\section*{Decay laws of the transient thermal grating}

\subsection*{Statement}

A light pulse at $t=0$ heats a solid periodically along $x$ with period $\Lambda$, so that the temperature rise is
\begin{equation}
T(x,z,t)=M(z,t)+A(z,t)\cos qx,\qquad q=\frac{2\pi}{\Lambda}.
\label{form}
\end{equation}
Here $z$ is the depth below the front face, $M$ the mean over a period and $A$ the grating amplitude. The premises are Fourier's law, constant properties, instantaneous heating, and no heat flow through the faces. The diffusivities along $x$ and $z$ are $\alpha_x$ and $\alpha_z$; where they are equal, both are written $\alpha$. Three laws follow.

\textbf{Membrane or bulk.} The depth-averaged amplitude in a membrane, or the amplitude in a bulk solid heated uniformly in depth, is
\begin{equation}
\bar A(t)=\bar A(0)\,e^{-\Gamma t},\qquad \Gamma=\alpha_x q^2.
\label{membrane}
\end{equation}

\textbf{Surface temperature of an opaque half-space.} All light is absorbed at $z=0$. Let $Q\cos qx$ be the periodic part of the absorbed energy per area, $C$ the heat capacity per volume, and $S=Q/C$. Then
\begin{equation}
A(0,t)=\frac{S}{\sqrt{\pi\alpha_z t}}\,e^{-\alpha_x q^2t}.
\label{surface}
\end{equation}

\textbf{Surface displacement of an opaque half-space.} Let the solid be isotropic, thermally and elastically, with linear expansion coefficient $\beta$ and Poisson ratio $\nu$. Its surface is free of traction and inertia is left out. The outward displacement is $H(t)\cos qx$ with
\begin{equation}
H(t)=2(1+\nu)\beta S\,\mathrm{erfc}\!\left(q\sqrt{\alpha t}\right).
\label{displacement}
\end{equation}

\subsection*{Smallest model: one crest and one trough}

Two sites suffice for the two temperature laws; the displacement law also needs elasticity. Site 1 is the crest, $x=0$, and site 2 the trough, $x=\Lambda/2$. For the membrane, let $u_1$ and $u_2$ be their depth-averaged temperatures, which relax towards each other at a rate $k$:
\begin{equation}
\frac{d}{dt}\begin{pmatrix}u_1\\u_2\end{pmatrix}
=k\begin{pmatrix}-1&1\\1&-1\end{pmatrix}\begin{pmatrix}u_1\\u_2\end{pmatrix}.
\label{two}
\end{equation}
The vector $(1,1)$ has eigenvalue $0$ and $(1,-1)$ has eigenvalue $-2k$. The mean is therefore constant, and the half-difference $\bar A=(u_1-u_2)/2$ decays as $e^{-2kt}$.

For the half-space each site becomes a column that conducts along $z$:
\begin{equation}
\frac{\partial u_1}{\partial t}=\alpha_z\frac{\partial^2u_1}{\partial z^2}+k(u_2-u_1),\qquad
\frac{\partial u_2}{\partial t}=\alpha_z\frac{\partial^2u_2}{\partial z^2}+k(u_1-u_2).
\label{columns}
\end{equation}
With the heat released at $z=0$ and $\int_0^\infty A\,dz=S$ at $t=0$, the half-difference is
\begin{equation}
A(z,t)=\frac{S}{\sqrt{\pi\alpha_z t}}\,e^{-2kt}\,e^{-z^2/(4\alpha_z t)}.
\label{column}
\end{equation}
The model reproduces the grating when
\begin{equation}
k=\tfrac12\alpha_x q^2.
\label{match}
\end{equation}

\subsection*{Numbers}

Take a model semiconductor membrane of thickness $d=$ 400 nm and a grating period of 10 $\mu$m, with an assumed isotropic diffusivity of 0.5 cm$^2$/s. The wavenumber is $q=$ 0.628 $\mu$m$^{-1}$. Equation (\ref{match}) gives an exchange time $1/k=$ 101 ns and a decay time $1/\Gamma=1/(2k)=$ 50.7 ns. A half-space with the same period and diffusivity has the same $\Gamma$. The table lists the membrane amplitude relative to its start, the surface temperature amplitude of the half-space relative to its value at 10 ns, and the displacement relative to its start.

\begin{center}
\begin{tabular}{cccc}
$t$ (ns) & $\bar A(t)/\bar A(0)$ & $A(0,t)/A(0,t_1)$ & $H(t)/H(0)$\\
\hline
10 & 0.821 & 1 & 0.530\\
50 & 0.373 & 0.203 & 0.160\\
100 & 0.139 & 0.0535 & 0.0469
\end{tabular}
\end{center}

The displacement reaches $1/e$ of its start when $\mathrm{erfc}(\sqrt{\Gamma t})=1/e$, which gives $t=$ 20.5 ns. This is earlier than the membrane's 50.7 ns, although the diffusivity is the same.

The plot below shows the three relative amplitudes of the table on a logarithmic scale, for a period of 10 $\mu$m and a diffusivity of 0.5 cm$^2$/s, with $t_1=$ 10 ns. The membrane gives a straight line, whereas the surface temperature and the displacement of the half-space fall most steeply at the start and bend towards smaller slopes.

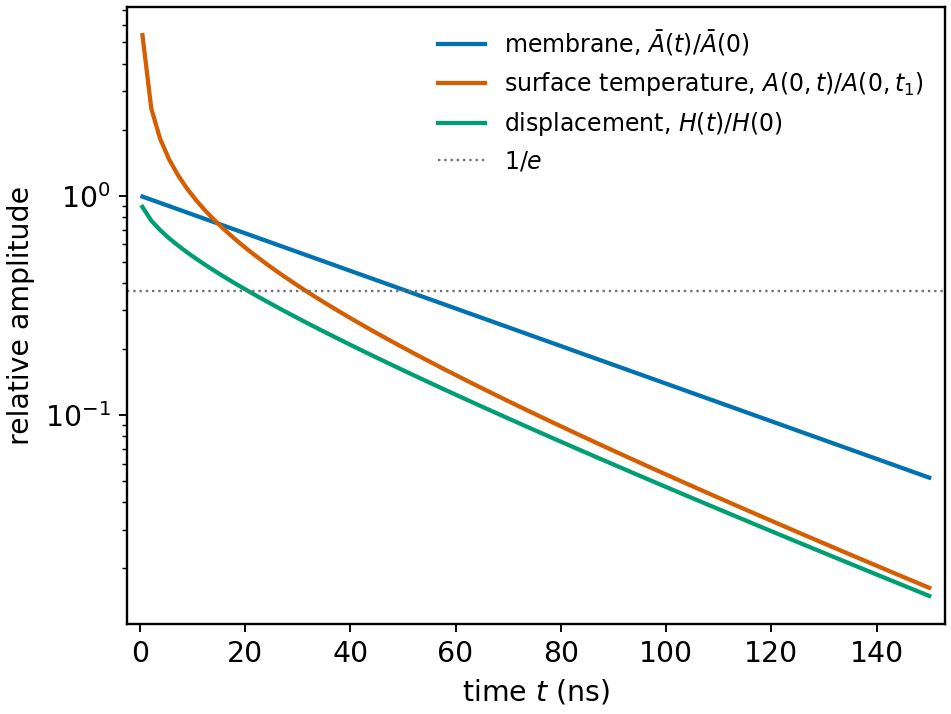

\subsection*{Proof of the temperature laws}

The diffusion equation is
\begin{equation}
\frac{\partial T}{\partial t}=\alpha_x\frac{\partial^2T}{\partial x^2}+\alpha_z\frac{\partial^2T}{\partial z^2}.
\label{heat}
\end{equation}
Insert (\ref{form}) and separate the mean from the cosine:
\begin{equation}
\frac{\partial M}{\partial t}=\alpha_z\frac{\partial^2M}{\partial z^2},\qquad
\frac{\partial A}{\partial t}=\alpha_z\frac{\partial^2A}{\partial z^2}-\alpha_xq^2A.
\label{amplitude}
\end{equation}
The cosine thus keeps its shape. At the crest $T=M+A$ and at the trough $T=M-A$, so their half-difference is $A$. The lateral term at the crest is
\begin{equation}
-\alpha_xq^2A=\tfrac12\alpha_xq^2(u_2-u_1),
\end{equation}
and at the trough it has the opposite sign. These are the exchange terms of (\ref{columns}) with the rate (\ref{match}). The two-site model is therefore equivalent to the diffusion equation for a cosine grating.

\textbf{Membrane.} Average the second equation of (\ref{amplitude}) over $0<z<d$. The depth term becomes $(\alpha_z/d)[\partial A/\partial z]_0^d$, which vanishes because no heat crosses the faces. What remains is $d\bar A/dt=-\Gamma\bar A$, hence (\ref{membrane}) for any initial depth profile. In the uniformly heated bulk $A$ does not depend on $z$, and the same equation holds.

\textbf{Half-space.} Put $A=e^{-\Gamma t}B$. Then $B$ obeys the one-dimensional diffusion equation with $\partial B/\partial z=0$ at $z=0$. Heat released at an insulated surface spreads as half of a Gaussian:
\begin{equation}
B(z,t)=\frac{S}{\sqrt{\pi\alpha_zt}}\,e^{-z^2/(4\alpha_zt)},\qquad \int_0^\infty B\,dz=S.
\label{gauss}
\end{equation}
This proves (\ref{column}), and $z=0$ gives (\ref{surface}). The factor $t^{-1/2}$ comes from spreading into the depth, the exponential from exchange between crest and trough.

\subsection*{Proof of the displacement law}

The first step is to find how strongly heat at depth $z$ lifts the surface. Compare two elastic states of the half-space, both in plane strain and periodic in $x$. State I is isothermal and carries a normal load $P\cos qx$ per area, directed into the solid. Its stresses are
\begin{align}
\sigma_{zz}&=-P(1+qz)e^{-qz}\cos qx,\\
\sigma_{xx}&=-P(1-qz)e^{-qz}\cos qx,\\
\sigma_{xz}&=-Pqz\,e^{-qz}\sin qx,\qquad \sigma_{yy}=\nu(\sigma_{xx}+\sigma_{zz}).
\end{align}
They satisfy equilibrium and compatibility, they match the load at $z=0$, and they vanish at depth. Their trace is
\begin{equation}
\sigma_{xx}+\sigma_{yy}+\sigma_{zz}=-2(1+\nu)P\,e^{-qz}\cos qx.
\label{trace}
\end{equation}

State II has the temperature $A\cos qx$ and a free surface, with inward displacement $-H\cos qx$. The strain of state II is its elastic strain plus $\beta A\cos qx$ along each axis. Its stresses do no work on the displacements of state I, because state II has neither surface loads nor body forces. The reciprocal theorem of linear elasticity then equates the work of the load of state I on the displacement of state II to the volume integral of $\beta A\cos qx$ times the trace (\ref{trace}). Over one period, and per length along $y$,
\begin{equation}
-\frac{\Lambda}{2}PH=-\frac{\Lambda}{2}\,2(1+\nu)P\beta\int_0^\infty A\,e^{-qz}\,dz,
\end{equation}
so that
\begin{equation}
H=2(1+\nu)\beta\int_0^\infty A(z,t)\,e^{-qz}\,dz.
\label{weight}
\end{equation}
The mean $M$ does not contribute to the $\cos qx$ component.

The second step inserts (\ref{column}) with $2k=\alpha_xq^2$. Completing the square in the exponent gives
\begin{equation}
\int_0^\infty A\,e^{-qz}dz
=S\,e^{(\alpha_z-\alpha_x)q^2t}\,\mathrm{erfc}\!\left(q\sqrt{\alpha_zt}\right).
\label{aniso}
\end{equation}
For $\alpha_x=\alpha_z=\alpha$ the exponential is 1, which proves (\ref{displacement}). Equation (\ref{aniso}) also shows why thermal isotropy is a premise: the weight $e^{-qz}$ brings in a factor $e^{\alpha_zq^2t}$, which cancels the lateral decay $e^{-\alpha_xq^2t}$ only when the two diffusivities agree.

Two consequences follow. Since $e^{-qz}<1$ below the surface, the integral is smaller than $Se^{-\Gamma t}$, and $H(t)/H(0)$ lies below the membrane's exponential at every $t>0$. Differentiating (\ref{displacement}) gives
\begin{equation}
\frac{dH}{dt}=-2(1+\nu)\beta\,\alpha q\,A(0,t),
\end{equation}
so the displacement amplitude falls at a rate proportional to the surface temperature amplitude.

\subsection*{Comparison with a ring of cells}

The rate (\ref{match}) uses the curvature of the cosine. A cruder model estimates the exchange from temperature differences alone. Divide the period into $N$ cells of width $a=\Lambda/N$ and close them into a ring:
\begin{equation}
\frac{du_j}{dt}=\frac{\alpha_x}{a^2}\left(u_{j+1}+u_{j-1}-2u_j\right).
\end{equation}
The vector $u_j=\cos(2\pi j/N)$ is an eigenvector, with decay rate
\begin{equation}
\Gamma_N=\frac{4\alpha_xN^2}{\Lambda^2}\sin^2\frac{\pi}{N},\qquad
\frac{\Gamma_N}{\Gamma}=\left(\frac{N}{\pi}\sin\frac{\pi}{N}\right)^2.
\label{ring}
\end{equation}
The decay is again a single exponential. Its rate is too low for every finite $N$, because $\sin y<y$ for $y>0$, and it tends to $\Gamma$ as $N\to\infty$.

\begin{center}
\begin{tabular}{ccccc}
$N$ & 2 & 4 & 8 & 16\\
\hline
$\Gamma_N/\Gamma$ & 0.405 & 0.811 & 0.950 & 0.987
\end{tabular}
\end{center}

For $N=2$ both neighbours of a cell are the other cell, so $k=8\alpha_x/\Lambda^2$ and the decay time of the model membrane becomes 125 ns. The two-site form of the law is right; the rate (\ref{match}) makes its time scale right as well.

\subsection*{From half-space to membrane}

If the membrane absorbs all light at its front face, both temperature laws appear in one sample. Expanding in the modes $\cos(n\pi z/d)$, or placing image sources at the depths $2nd$, gives the front-face amplitude in two equal forms:
\begin{align}
A(0,t)&=\frac{S}{d}\,e^{-\Gamma t}\left[1+2\sum_{n=1}^{\infty}e^{-n^2\pi^2\alpha_zt/d^2}\right]\label{late}\\
&=\frac{S}{\sqrt{\pi\alpha_zt}}\,e^{-\Gamma t}\left[1+2\sum_{n=1}^{\infty}e^{-n^2d^2/(\alpha_zt)}\right].\label{early}
\end{align}
As $t\to0$ the bracket in (\ref{early}) tends to 1 and the half-space law (\ref{surface}) results. As $t\to\infty$ the bracket in (\ref{late}) tends to 1 and the membrane law (\ref{membrane}) results. In the model membrane the bracket in (\ref{early}) exceeds 1 by 0.00332 at 0.5 ns, and the bracket in (\ref{late}) exceeds 1 by 0.00419 at 2 ns.